Dear Marta,

A straight crack of half-length $a$ in silica glass, pulled open by a uniform tension $\sigma$, has the stress intensity factor $K=\sigma\sqrt{\pi a}$ at each tip. The derivation inverts a finite Hilbert transform, and that inverse contains a free constant. Below I first lose the constant and obtain a wrong $K$, then put it back.

\section*{The crack as an integral equation}

Take a silica-glass dielectric as an infinite, isotropic, linearly elastic body in plane strain. The crack occupies $|X|<a$ on the plane $Y=0$, its faces carry no traction, and the remote stress is $\sigma_{YY}=\sigma$. The unknown is the opening $\delta(X)=u_Y(X,0^+)-u_Y(X,0^-)$. I write $E'=E/(1-\nu^2)$, with $E$ Young's modulus and $\nu$ Poisson's ratio.

Mirror symmetry about $Y=0$ makes the shear stress vanish there. For the part of the field caused by the crack, take one Fourier mode in $Y>0$, with $k>0$ and the Airy function
\begin{equation}
U=A(1+kY)e^{-kY}\cos kX .
\end{equation}
It gives $\sigma_{XY}=-\partial_X\partial_Y U=0$ on $Y=0$, together with
\begin{equation}
\begin{aligned}
\sigma_{YY}&=-k^2A(1+kY)e^{-kY}\cos kX,\\
\sigma_{XX}&=-k^2A(1-kY)e^{-kY}\cos kX .
\end{aligned}
\end{equation}
Hooke's law reads $E'\partial_Y u_Y=\sigma_{YY}-\frac{\nu}{1-\nu}\sigma_{XX}$. Integrating it from infinity down to the plane, the $\sigma_{XX}$ term contributes zero and $u_Y(X,0^+)=(2kA/E')\cos kX$. Since $\delta=2u_Y(X,0^+)$, an opening $\cos kX$ produces the stress $-(E'k/4)\cos kX$ on the plane.

The same factor $-k$ appears when one differentiates $\cos kX$ and applies $\frac1\pi P\!\int dT/(T-X)$, because that transform turns $\sin kT$ into $\cos kX$. Superposing shifted modes gives
\begin{equation}
\sigma_{YY}(X,0)=\sigma+\frac{E'}{4\pi}\,P\!\int_{-a}^{a}\frac{\delta'(T)}{T-X}\,dT .
\label{stress}
\end{equation}
Here $P$ denotes the principal value, needed for $|X|<a$.

Now set $x=X/a$, $t=T/a$ and $\phi(x)=d\delta/dX$. Zero traction on the crack faces means
\begin{equation}
\frac1\pi P\!\int_{-1}^{1}\frac{\phi(t)}{t-x}\,dt=f(x)=-q,\qquad q=\frac{4\sigma}{E'},\qquad |x|<1 .
\label{airfoil}
\end{equation}
This is the airfoil equation with a constant right-hand side.

For numbers, let $a=1\ \mu\mathrm{m}$ and $\sigma=50$ MPa. The model glass has the assumed values $E=70$ GPa and $\nu=0.2$, so $E'=72.9$ GPa. Every opening and energy below rests on these assumed constants.

\section*{A wrong attempt}

\textbf{This section reaches a wrong answer.} It starts from Glauert's integral,
\begin{equation}
P\!\int_0^\pi\frac{\cos n\theta}{\cos\theta-\cos\alpha}\,d\theta=\pi\,\frac{\sin n\alpha}{\sin\alpha},
\qquad n=0,1,2,\dots,\quad 0<\alpha<\pi .
\label{glauert}
\end{equation}
Put $t=\cos\theta$ and $x=\cos\alpha$, and try the function $\sqrt{(1-t)/(1+t)}$. Since $\sqrt{(1-t)/(1+t)}\,dt$ becomes $(1-\cos\theta)\,d\theta$ once the limits are put in ascending order, the cases $n=0$ and $n=1$ give
\begin{equation}
\frac1\pi P\!\int_{-1}^{1}\sqrt{\frac{1-t}{1+t}}\,\frac{dt}{t-x}=0-1=-1 .
\end{equation}
Multiplication by $q$ reproduces the right-hand side of (\ref{airfoil}). The attempt therefore concludes
\begin{equation}
\phi_{\rm w}(x)=q\sqrt{\frac{1-x}{1+x}}\qquad\text{(wrong)} .
\label{wrong}
\end{equation}

Next comes the stress ahead of the left tip, at $x=-\xi$ with $\xi>1$. From $\int_0^\pi d\theta/(\xi+\cos\theta)=\pi/\sqrt{\xi^2-1}$ and (\ref{stress}),
\begin{equation}
\sigma_{YY}=\sigma+\frac{\sigma}{\pi}\int_0^\pi\frac{1-\cos\theta}{\xi+\cos\theta}\,d\theta
=\sigma\sqrt{\frac{\xi+1}{\xi-1}}\qquad\text{(wrong)} .
\end{equation}
Let $r=a(\xi-1)$ be the distance from the tip, and define $K=\lim_{r\to0}\sqrt{2\pi r}\,\sigma_{YY}$. Then
\begin{equation}
K_{\rm w}=\lim_{r\to0}\sqrt{2\pi r}\;\sigma\sqrt{\frac{2a+r}{r}}=2\sigma\sqrt{\pi a}\qquad\text{(wrong)} .
\end{equation}
For the chosen crack this is $0.177\ \mathrm{MPa\,m^{1/2}}$.

\section*{The symptom}

Integrate the slope from the left tip, where the faces meet:
\begin{equation}
\delta_{\rm w}(x)=a\int_{-1}^{x}\phi_{\rm w}(t)\,dt
=qa\left[\sqrt{1-x^2}+\arcsin x+\frac{\pi}{2}\right].
\end{equation}
At the right tip this equals $\pi qa$, which is $8.62$ nm here. The faces should meet there too. Instead, the glass to the right of the crack stays parted by that amount, as if a slab of that thickness had been inserted.

A second symptom is a broken symmetry. The load and the crack are unchanged by $x\to-x$, so the opening should be even and both tips should have the same $K$. Ahead of the right tip, at $x=\xi>1$, the same integrals give $\sigma_{YY}=\sigma\sqrt{(\xi-1)/(\xi+1)}$. This tends to zero at the tip, so the attempt has $K=0$ on the right and $2\sigma\sqrt{\pi a}$ on the left.

\section*{The faulty line}

Equation (\ref{wrong}) is the faulty line. The function in it does satisfy (\ref{airfoil}), but the step from ``a solution'' to ``the solution'' is unjustified. The case $n=0$ of Glauert's integral already shows why:
\begin{equation}
\frac1\pi P\!\int_{-1}^{1}\frac{1}{\sqrt{1-t^2}}\,\frac{dt}{t-x}=0,\qquad |x|<1 .
\label{hom}
\end{equation}
Any multiple of $1/\sqrt{1-x^2}$ can be added to $\phi$ without changing the traction on the crack faces. The attempt omitted this homogeneous solution and thereby set its coefficient to zero without asking what fixes it.

\section*{The full inverse}

To see that one constant covers all the freedom, take a general $f$ with a continuous derivative on $[-1,1]$. Define
\begin{equation}
\Phi(z)=\frac{1}{2\pi i}\int_{-1}^{1}\frac{\phi(t)}{t-z}\,dt .
\end{equation}
I admit integrable functions $\phi$ that are H\"older continuous inside the interval and for which $\Phi$ grows at $z=\pm1$ more slowly than a simple pole. With $+$ and $-$ for the limits from above and below the interval, the Plemelj formulas give
\begin{equation}
\Phi_+-\Phi_-=\phi,\qquad \Phi_++\Phi_-=-if .
\end{equation}

Let $R(z)=\sqrt{z^2-1}$, cut along the interval and with $R\sim z$ at infinity, so that $R_\pm=\pm i\sqrt{1-x^2}$. The product $R\Phi$ then has the known jump
\begin{equation}
(R\Phi)_+-(R\Phi)_-=R_+(\Phi_++\Phi_-)=\sqrt{1-x^2}\,f(x) .
\end{equation}
A Cauchy integral with density $\sqrt{1-t^2}f(t)$ has the same jump. Its difference from $R\Phi$ has no jump, and its possible singularities at $\pm1$ are weaker than poles, hence removable. The difference is also bounded at infinity. By Liouville's theorem it is a constant $c$:
\begin{equation}
R(z)\Phi(z)=\frac{1}{2\pi i}\int_{-1}^{1}\frac{\sqrt{1-t^2}\,f(t)}{t-z}\,dt+c .
\label{liouville}
\end{equation}
Now use $\phi=[(R\Phi)_++(R\Phi)_-]/R_+$ and write $C=-2ic$:
\begin{equation}
\phi(x)=-\frac{1}{\pi\sqrt{1-x^2}}\,P\!\int_{-1}^{1}\frac{\sqrt{1-t^2}\,f(t)}{t-x}\,dt+\frac{C}{\sqrt{1-x^2}} .
\label{inverse}
\end{equation}
The steps can be reversed, so each $C$ gives a solution.

The constant has a direct meaning. For large $z$, $R\Phi\to-\frac{1}{2\pi i}\int\phi\,dt$, while the Cauchy integral in (\ref{liouville}) tends to zero. Hence
\begin{equation}
\int_{-1}^{1}\phi(t)\,dt=\pi C .
\label{net}
\end{equation}

\section*{The mended crack}

Restore the missing term in the attempt, with a coefficient $D$:
\begin{equation}
\phi(x)=q\sqrt{\frac{1-x}{1+x}}+\frac{D}{\sqrt{1-x^2}} .
\end{equation}
The faces meet at both tips, so $\int_{-1}^{1}\phi\,dt=0$. The first term integrates to $\pi q$ and the second to $\pi D$. Therefore $D=-q$, and
\begin{equation}
\phi(x)=\frac{q(1-x)-q}{\sqrt{1-x^2}}=-\frac{qx}{\sqrt{1-x^2}},\qquad
\delta(x)=\frac{4\sigma a}{E'}\sqrt{1-x^2} .
\end{equation}
The opening is an ellipse, even in $x$ and closed at both ends.

Position $x=X/a$ runs from the left tip to the right tip in the plot of the wrong and mended openings, with $a=1\ \mu\mathrm{m}$, $\sigma=50$ MPa and $E'=72.9$ GPa held fixed. Both curves start from zero at the left tip, but only the mended one returns to zero at the right tip, while the wrong one keeps rising to $8.62$ nm.

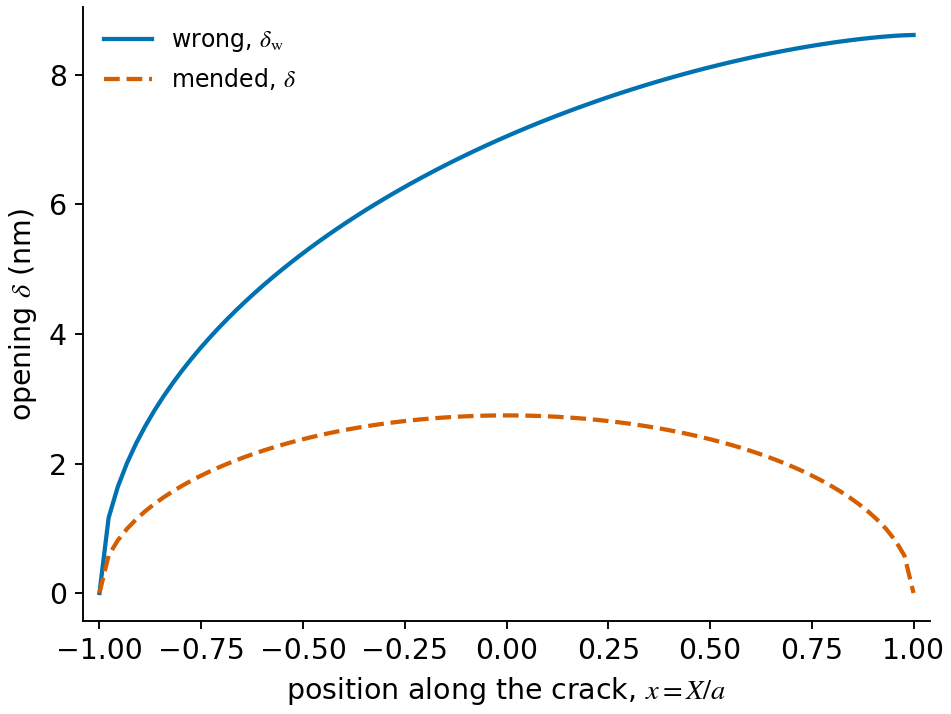

Equation (\ref{inverse}) gives the same slope with $C=0$, as (\ref{net}) requires. There is no conflict with $D=-q$: each letter is the coefficient relative to a different particular solution. The value zero is thus a result of the closure condition in one form of the inverse, and carrying it over to another form reproduces the slip.

Ahead of either tip, at $|x|=\xi>1$, (\ref{stress}) now yields
\begin{equation}
\sigma_{YY}=\frac{\sigma\,\xi}{\sqrt{\xi^2-1}},\qquad
K=\lim_{r\to0}\sqrt{2\pi r}\;\frac{\sigma(a+r)}{\sqrt{r(2a+r)}}=\sigma\sqrt{\pi a} .
\end{equation}

\section*{The size of the error}

Irwin's relation in plane strain gives the energy release rate $\mathcal G=K^2/E'$ at a tip. For the crack specified above:

\begin{center}
\begin{tabular}{lrr}
Quantity & wrong & mended\\ \hline
$K$, left tip ($\mathrm{MPa\,m^{1/2}}$) & 0.177 & 0.0886\\
$K$, right tip ($\mathrm{MPa\,m^{1/2}}$) & 0 & 0.0886\\
$\mathcal G$, left tip ($\mathrm{J/m^2}$) & 0.431 & 0.108\\
Opening at the centre (nm) & 7.05 & 2.74\\
Opening at the right tip (nm) & 8.62 & 0\\
\end{tabular}
\end{center}

At the left tip $K$ is too large by a factor of 2 and $\mathcal G$ by a factor of 4. The opening at the centre is too large by $157\,\%$. At the right tip the whole of $K$ is missing.

Suppose you take $K=K_c$ as the fracture criterion and deduce $K_c$ from a measured breaking stress. The wrong left-tip formula doubles your $K_c$. If instead $K_c$ is given, it halves the predicted breaking stress at fixed $a$, and it divides the critical half-length $K_c^2/(\pi\sigma^2)$ by 4 at fixed $\sigma$.

\section*{Where the discarded answer belongs}

Other problems fix the constant by boundedness. For $\phi$ to stay bounded at $x=1$, the numerator of (\ref{inverse}) must vanish there, so
\begin{equation}
C=-\frac1\pi\int_{-1}^{1}\sqrt{\frac{1+t}{1-t}}\,f(t)\,dt .
\end{equation}
Inserting this $C$ and combining the fractions gives
\begin{equation}
\phi(x)=-\frac1\pi\sqrt{\frac{1-x}{1+x}}\,P\!\int_{-1}^{1}\sqrt{\frac{1+t}{1-t}}\,\frac{f(t)}{t-x}\,dt .
\end{equation}
This is bounded at $x=1$: splitting $f(t)=f(x)+[f(t)-f(x)]$, the first part of the integral is $\pi f(x)$ and the second is at most $\pi\max|f'|$ in size. Boundedness at $x=-1$ instead requires $C=\frac1\pi\int\sqrt{(1-t)/(1+t)}\,f\,dt$. The two values of $C$ agree if and only if
\begin{equation}
\int_{-1}^{1}\frac{f(t)}{\sqrt{1-t^2}}\,dt=0 .
\end{equation}
That is the condition for a solution bounded at both ends. The uniformly loaded crack violates it, since the integral equals $-\pi q$.

Now consider edge dislocations of equal Burgers vector $b$ on one slip plane of an isotropic crystal with shear modulus $G$. A shear stress of magnitude $\tau$ drives them to the left against an obstacle, and they fill a length $L$. Two dislocations a distance $d$ apart repel through the stress $Gb/[2\pi(1-\nu)d]$. In the continuum description, with $x$ running from $-1$ at the obstacle to $1$ at the free end, force balance on the density $\rho$ per unit length is
\begin{equation}
\frac1\pi P\!\int_{-1}^{1}\frac{\rho(t)}{t-x}\,dt=-\frac{2(1-\nu)\tau}{Gb} .
\end{equation}
This is the crack equation with another constant. The condition differs: $\rho$ must be bounded at the free end. Its solution has the shape of (\ref{wrong}), and the number of dislocations is
\begin{equation}
n=\frac L2\int_{-1}^{1}\frac{2(1-\nu)\tau}{Gb}\sqrt{\frac{1-x}{1+x}}\,dx=\frac{\pi(1-\nu)\tau L}{Gb} .
\end{equation}
Here, dropping $C$ from (\ref{inverse}) would give $n=0$ by (\ref{net}). The integral equation is shared, and the end conditions decide between a crack and a pile-up.

Yours,

Henrik